# Berg's accumulative weight recursion and particle-number weights for CO₂

## Conventions and premises

A variable $E$ takes finitely many equally spaced values with step $\varepsilon$, and each value is called a bin. Bin $E$ has the statistical weight $\Omega(E)>0$, which for an energy is the number of states. With Boltzmann's constant as the unit of entropy ($k=1$), the entropy and its slope are

$$S(E)=\ln\Omega(E),\qquad b(E)=\frac{S(E+\varepsilon)-S(E)}{\varepsilon}.$$

Both are to be estimated from a sequence of runs numbered by $n\ge1$. Run $n$ uses a working function $S_n(E)$, whose slope $b_n(E)$ is defined in the same way, and gives each state in bin $E$ the sampling weight $\exp[-S_n(E)]$. It records a histogram $H_n(E)$ with $M_n$ entries in total. For a fixed pair of neighbouring bins we drop the argument and mark the upper bin with a plus sign: $H_n=H_n(E)$ and $H_n^+=H_n(E+\varepsilon)$.

The results rest on three premises.

1. The sampling weights stay fixed during a run. Given these weights, the $M_n$ entries are independent draws from the equilibrium distribution of that run.
2. Errors are calculated to first order in the relative fluctuations of the counts, which presupposes mean counts much larger than 1.
3. When runs are combined, their variances are treated as fixed, known numbers, with the observed counts standing in for the mean counts.

## Problem 1. The slope from a single run

Find the working function that makes all bins equally probable, and construct an estimate of $b(E)$ from the histogram of run $n$.

**Solution.** The probability of a bin is its statistical weight times the sampling weight, normalised:

$$\pi_n(E)=\frac{\exp[S(E)-S_n(E)]}{Z_n},\qquad Z_n=\sum_E\exp[S(E)-S_n(E)].$$

This is independent of $E$ when $S_n$ and $S$ differ by a constant, that is, when $b_n=b$ for every pair of bins. In the ratio of neighbouring probabilities the unknown $Z_n$ cancels:

$$\ln\frac{\pi_n^+}{\pi_n}=\varepsilon\,(b-b_n). \tag{1}$$

We solve for $b$ and replace the probabilities by the frequencies $H_n/M_n$ and $H_n^+/M_n$. If both counts are positive, this gives the single-run estimate

$$\hat b_n=b_n+\frac{1}{\varepsilon}\ln\frac{H_n^+}{H_n}. \tag{2}$$

An excess of counts in the upper bin makes $\hat b_n$ larger than $b_n$. A larger slope lowers the sampling weight of the upper bin relative to the lower one, so the correction opposes the excess.

## Problem 2. The variance of that estimate

Calculate the variance of $\hat b_n$, taking into account that the counts have a fixed total.

**Solution.** For one draw, assign to each bin an indicator that is 1 if the draw falls in that bin and 0 otherwise. The indicators of bins $E$ and $E'$ have the covariance $\pi_n(E)\delta_{EE'}-\pi_n(E)\pi_n(E')$. By premise 1 the covariance of the counts is $M_n$ times this. The relative fluctuations

$$y_n(E)=\frac{H_n(E)}{M_n\pi_n(E)}-1$$

therefore have zero mean and obey

$$\langle y_n(E)\,y_n(E')\rangle=\frac{\delta_{EE'}}{M_n\pi_n(E)}-\frac{1}{M_n}. \tag{3}$$

Insert $H_n=M_n\pi_n(1+y_n)$ into (2) and use (1). With $\ln(1+y)\approx y$ from premise 2, the error of the estimate is

$$\eta_n=\hat b_n-b=\frac{y_n^+-y_n}{\varepsilon}. \tag{4}$$

Its mean is zero whatever $b_n$ was. Its variance follows from (3):

$$\varepsilon^2\langle\eta_n^2\rangle=\left(\frac{1}{M_n\pi_n^+}-\frac{1}{M_n}\right)+\left(\frac{1}{M_n\pi_n}-\frac{1}{M_n}\right)+\frac{2}{M_n}=\frac{1}{M_n\pi_n}+\frac{1}{M_n\pi_n^+}.$$

The terms that come from the fixed total cancel. Replacing the mean counts by the observed ones gives

$$\operatorname{Var}\hat b_n=\frac{1}{\varepsilon^2p_n},\qquad p_n=\frac{H_nH_n^+}{H_n+H_n^+}. \tag{5}$$

Since $1/p_n=1/H_n+1/H_n^+$, the number $p_n$ lies between half the smaller count and the smaller count itself. The less populated bin of the pair thus limits the precision, however full its neighbour is.

## Problem 3. The best combination of several runs

Show that the errors of different runs are uncorrelated, although each run takes its weights from its predecessors. Then find the linear combination of $\hat b_1,\dots,\hat b_n$ that has zero mean error and the smallest variance.

**Solution.** Take two runs $i<j$ and hold all histograms before run $j$ fixed. This fixes both $\eta_i$ and the weights of run $j$. By (4) the mean of $\eta_j$ is zero for any such weights, so the conditional mean of $\eta_i\eta_j$ is zero. Averaging over the earlier histograms gives $\langle\eta_i\eta_j\rangle=0$.

A combination $\sum_i c_i\hat b_i$ with fixed coefficients has the mean $b$ if $\sum_i c_i=1$. By (5) and premise 3 its variance is $\varepsilon^{-2}\sum_i c_i^2/p_i$. Define the accumulated sum

$$P_n=\sum_{i\le n}p_i,\qquad P_0=0.$$

Expanding the square and using $\sum_i c_i=1$ verifies the identity

$$\sum_{i\le n}\frac{c_i^2}{p_i}=\frac{1}{P_n}+\sum_{i\le n}\frac{1}{p_i}\left(c_i-\frac{p_i}{P_n}\right)^2.$$

The last sum is non-negative and vanishes for $c_i=p_i/P_n$. The minimum is therefore reached by weighting each run with its inverse variance. We take this combination as the working slope of the next run:

$$b_{n+1}=\frac{1}{P_n}\sum_{i\le n}p_i\hat b_i,\qquad \operatorname{Var}b_{n+1}=\frac{1}{\varepsilon^2P_n}. \tag{6}$$

If all the variances (5) are multiplied by one common factor, the minimising coefficients stay the same and the variance in (6) is multiplied by that factor.

## Problem 4. The recursion

Rewrite (6) as an update that needs no stored histograms from earlier runs, and extend it to pairs with an empty bin.

**Solution.** Equation (6) for the previous step says that $\sum_{i<n}p_i\hat b_i=P_{n-1}b_n$. Splitting off the last term and using $P_{n-1}=P_n-p_n$ gives

$$b_{n+1}=\frac{P_{n-1}b_n+p_n\hat b_n}{P_n}=b_n+\frac{p_n}{P_n}\,(\hat b_n-b_n).$$

With (2) this becomes **Berg's accumulative weight recursion**:

$$\boxed{\,b_{n+1}(E)=b_n(E)+\frac{\kappa_n(E)}{\varepsilon}\ln\frac{H_n(E+\varepsilon)}{H_n(E)}\,} \tag{7}$$

with

$$\kappa_n(E)=\frac{p_n(E)}{\sum_{i\le n}p_i(E)},\qquad p_n(E)=\frac{H_n(E)\,H_n(E+\varepsilon)}{H_n(E)+H_n(E+\varepsilon)}.$$

Two numbers per pair of bins, the current slope and the accumulated sum, carry the information from run to run. The gain $\kappa_n$ lies between 0 and 1. It equals 1 in the first run that populates both bins, so the starting guess $b_1$ has no share in the average (6).

Now let one count tend to zero while the other stays fixed. Then $p_n\to0$, and also $p_n\ln(H_n^+/H_n)\to0$, because $x\ln x\to0$ as $x\to0$. Such a run adds nothing to either sum in (6). We accordingly adopt the convention that $p_n=\kappa_n=0$ and $b_{n+1}=b_n$ whenever either bin is empty.

The new working function is obtained by summing slopes upwards from the lowest bin $E_0$:

$$S_{n+1}(E_0+r\varepsilon)=S_{n+1}(E_0)+\varepsilon\sum_{j=0}^{r-1}b_{n+1}(E_0+j\varepsilon). \tag{8}$$

The constant $S_{n+1}(E_0)$ cancels from the probabilities and can be set to zero.

## Problem 5. Precision with flat histograms

Suppose that each of $n$ runs has $M$ entries and samples all $L$ bins with equal probability, so that the mean count is $\bar H=M/L$. Find the gain, the variance of a slope and the variance of an entropy difference across $r$ steps.

**Solution.** Fluctuations of the coefficients $p_i/P_n$ multiply errors that are already of first order, so by premise 2 we may evaluate the coefficients with the mean counts. Then $p_i=\bar H/2$ for every run and every pair, and

$$\kappa_n=\frac1n,\qquad \operatorname{Var}b_{n+1}=\frac{2}{\varepsilon^2n\bar H}.$$

An update with the gain held at 1 would return $\hat b_n$, whose variance $2/(\varepsilon^2\bar H)$ does not decrease with $n$. Accumulation lowers the variance by the factor $n$.

For the entropy difference, insert (4) into the sum (8). All pairs have the same coefficients $1/n$, so the fluctuations of the intermediate bins cancel term by term. The error of $S_{n+1}(E+r\varepsilon)-S_{n+1}(E)$ is

$$\frac1n\sum_{i\le n}\left[y_i(E+r\varepsilon)-y_i(E)\right].$$

By (3) each bracket has the variance $2/\bar H$, and different runs are uncorrelated by the argument of Problem 3. Hence, for any $r\ge1$,

$$\operatorname{Var}\left[S_{n+1}(E+r\varepsilon)-S_{n+1}(E)\right]=\frac{2}{n\bar H}. \tag{9}$$

Neighbouring slopes share one bin, which enters them with opposite signs and gives them the correlation coefficient $-1/2$. Adding the $r$ slope variances as if they were independent would overstate (9) by the factor $r$.

## Problem 6. Particle number as the variable: a model of CO₂

Take the process gas CO₂ at $T=$ 280 K, with molecular mass $m=$ 44 amu, and represent it by a cell model. The volume consists of $K$ cells of volume $v_0$, each empty or singly occupied, and $N$ molecules have the attraction energy $-JN^2/K$. The assumed parameters are $K=$ 2000, $v_0=$ 0.08 nm³ and $J/k_B=$ 600 K, and all numerical results below belong to this model. The internal free energy of a molecule is absorbed into the zero of the chemical potential $\mu$.

Carry the recursion over to the grand-canonical ensemble. Find the model's slope $b(N)$ at coexistence, defined by two peaks of equal weight in the distribution of $N$, and the barrier between the peaks.

**Solution.** Without additional weights, the probability of $N$ molecules is proportional to $Q_N\exp(\mu N/k_BT)$, where $Q_N$ is the canonical partition function. Problems 1 to 5 used no property of $\Omega$ other than its being positive. They therefore hold with $E\to N$, $\varepsilon=1$ and

$$S(N)=\ln Q_N+\frac{\mu N}{k_BT}.$$

Run $n$ multiplies the grand-canonical weight of each configuration by $\exp[-S_n(N)]$. The Metropolis ratio for an insertion $N\to N+1$ thus acquires the factor $\exp[-b_n(N)]$, and that for the reverse deletion acquires $\exp[+b_n(N)]$. In terms of the Helmholtz free energy $F_N=-k_BT\ln Q_N$, the slope gives the free energy of adding one molecule:

$$F_{N+1}-F_N=\mu-k_BT\,b(N). \tag{10}$$

In the model, each molecule contributes the translational factor $v_0/\Lambda^3$, with the thermal wavelength $\Lambda=h/\sqrt{2\pi mk_BT}=$ 0.0157 nm. Writing $\theta=J/k_BT=$ 2.143, we have

$$Q_N=\binom{K}{N}\left(\frac{v_0}{\Lambda^3}\right)^N\exp\frac{\theta N^2}{K}.$$

Choose $\mu=k_BT\ln(\Lambda^3/v_0)-J$, which in molar units is -28.11 kJ/mol. Then

$$S(N)=\ln\binom{K}{N}-\frac{\theta N(K-N)}{K}, \tag{11}$$

which is symmetric under $N\to K-N$. Its slope is

$$b(N)=\ln\frac{K-N}{N+1}-\theta\,\frac{(K-N)-(N+1)}{K}=2(\operatorname{artanh}u-tu), \tag{12}$$

where $u=[(K-N)-(N+1)]/(K+1)$ and $t=\frac{\theta}{2}\,\frac{K+1}{K}=$ 1.072.

The quotient $\operatorname{artanh}(u)/u=1+u^2/3+u^4/5+\dots$ rises monotonically from 1 to infinity on $0<u<1$. Since $t>1$, the slope has one positive root, $u_0=$ 0.4366. It is positive for $u>u_0$, negative for $0<u<u_0$, and odd in $u$. As $N$ increases from zero, $S$ therefore rises to a maximum at

$$N_g=\left\lfloor\frac{K-1-(K+1)u_0}{2}\right\rfloor+1,$$

falls to a minimum at $K/2$, and rises to a second maximum at $N_l=K-N_g$. The symmetry gives the two peaks equal weight, so the chosen $\mu$ is the coexistence value.

The gas peak lies at $N_g=$ 563 and the liquid peak at $N_l=$ 1437. Their mass densities $mN/(Kv_0)$ are 257 and 656 kg/m³. From (11) the barrier is

$\Delta S=S(N_g)-S(K/2)=$ 7.15.

Without additional weights, the bin at the minimum is less probable than either peak bin by the factor $\exp\Delta S=$ 1270.

Equation (11) gives the whole profile that the working function must match to make the histogram flat, and the figure shows it relative to the gas peak for $K=$ 2000 and $J/k_B=$ 600 K. At 280 K the gas and liquid peaks have equal height and are separated by a minimum of depth $\Delta S=$ 7.15. The curves for 270 and 290 K, each at its own coexistence value of $\mu$, show that cooling moves the peaks apart and deepens the minimum that the weights must compensate.

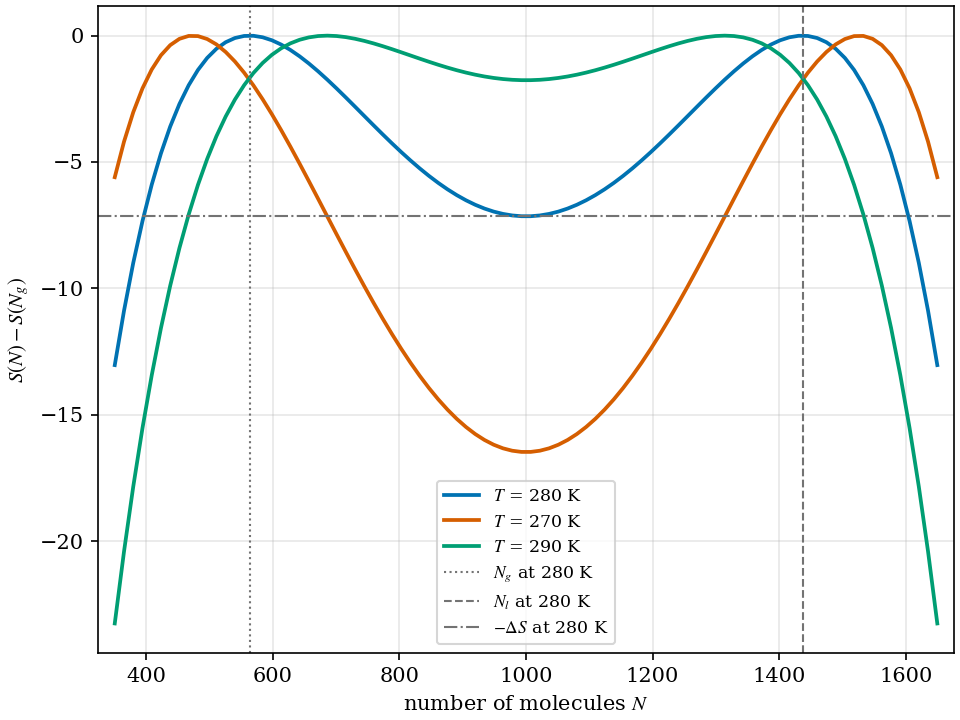

## Problem 7. Building the weights for the CO₂ model

Start from $b_1(N)=0$ and follow the pair of bins $N=$ 350 and $N+1=$ 351, on the dilute side of the gas peak. Five runs of different lengths give the following made-up readings.

| Run $n$ | $H_n(N)$ | $H_n(N+1)$ |
|---|---|---|
| 1 | 0 | 0 |
| 2 | 40 | 54 |
| 3 | 1500 | 1330 |
| 4 | 5200 | 4960 |
| 5 | 60 | 48 |

(a) Apply the recursion and compare the result with (12).

(b) Find the weight ratio for the next run and the free energy of adding one molecule.

(c) For runs that are flat over $0\le N\le K$, find the total number of independent entries that gives $\Delta S$ with a standard error of $\sigma=$ 0.05.

**Solution.** (a) Run 1 samples the unweighted distribution, in which, by (11), the lower bin has 2.2 × 10⁻⁶ times the probability of the gas peak. Both recorded counts are zero, so the convention of Problem 4 leaves $b_2=0$. For the other runs, (2) and (7) with $\varepsilon=1$ give:

| Run $n$ | $\ln(H_n^+/H_n)$ | $\hat b_n$ | $p_n$ | $P_n$ | $\kappa_n$ | $b_{n+1}$ |
|---|---|---|---|---|---|---|
| 2 | 0.3001 | 0.3001 | 23.0 | 23.0 | 1.0000 | 0.3001 |
| 3 | -0.1203 | 0.1798 | 704.9 | 727.9 | 0.9684 | 0.1836 |
| 4 | -0.0473 | 0.1364 | 2538.6 | 3266.5 | 0.7772 | 0.1469 |
| 5 | -0.2231 | -0.0763 | 26.7 | 3293.2 | 0.0081 | 0.1451 |

With the standard error $1/\sqrt{P_5}$ from (6), the result is $b_6=$ 0.145 ± 0.017. The model's slope (12) is 0.156, which lies within one standard error of it.

Run 5 taken alone gives $\hat b_5=$ -0.08 ± 0.19, and an update with unit gain would hand the next run a slope of the wrong sign. In (7) this run has a gain below one hundredth, and the information from the better populated runs 3 and 4 is retained.

(b) In the next run the ratio of the additional weights of the upper and lower bin is $\exp(-b_6)=$ 0.865. By (1), this changes the probability ratio $\pi^+/\pi$ of the pair from 1.169 in the unweighted ensemble to 1.011.

Equation (10) with the estimate $b_6$ gives $F_{N+1}-F_N=$ -28.45 ± 0.04 kJ/mol. With the model's slope (12) it gives -28.47 kJ/mol.

(c) The barrier spans $r=K/2-N_g=$ 437 steps, but its variance (9) does not depend on $r$. Setting that variance equal to $\sigma^2$ gives $n\bar H=2/\sigma^2=$ 800 accumulated entries per bin. With $L=K+1$ bins, the barrier of the CO₂ model at 280 K is determined to a standard error of 0.05 by a total of $nM=2(K+1)/\sigma^2=$ 1.6 × 10⁶ independent entries.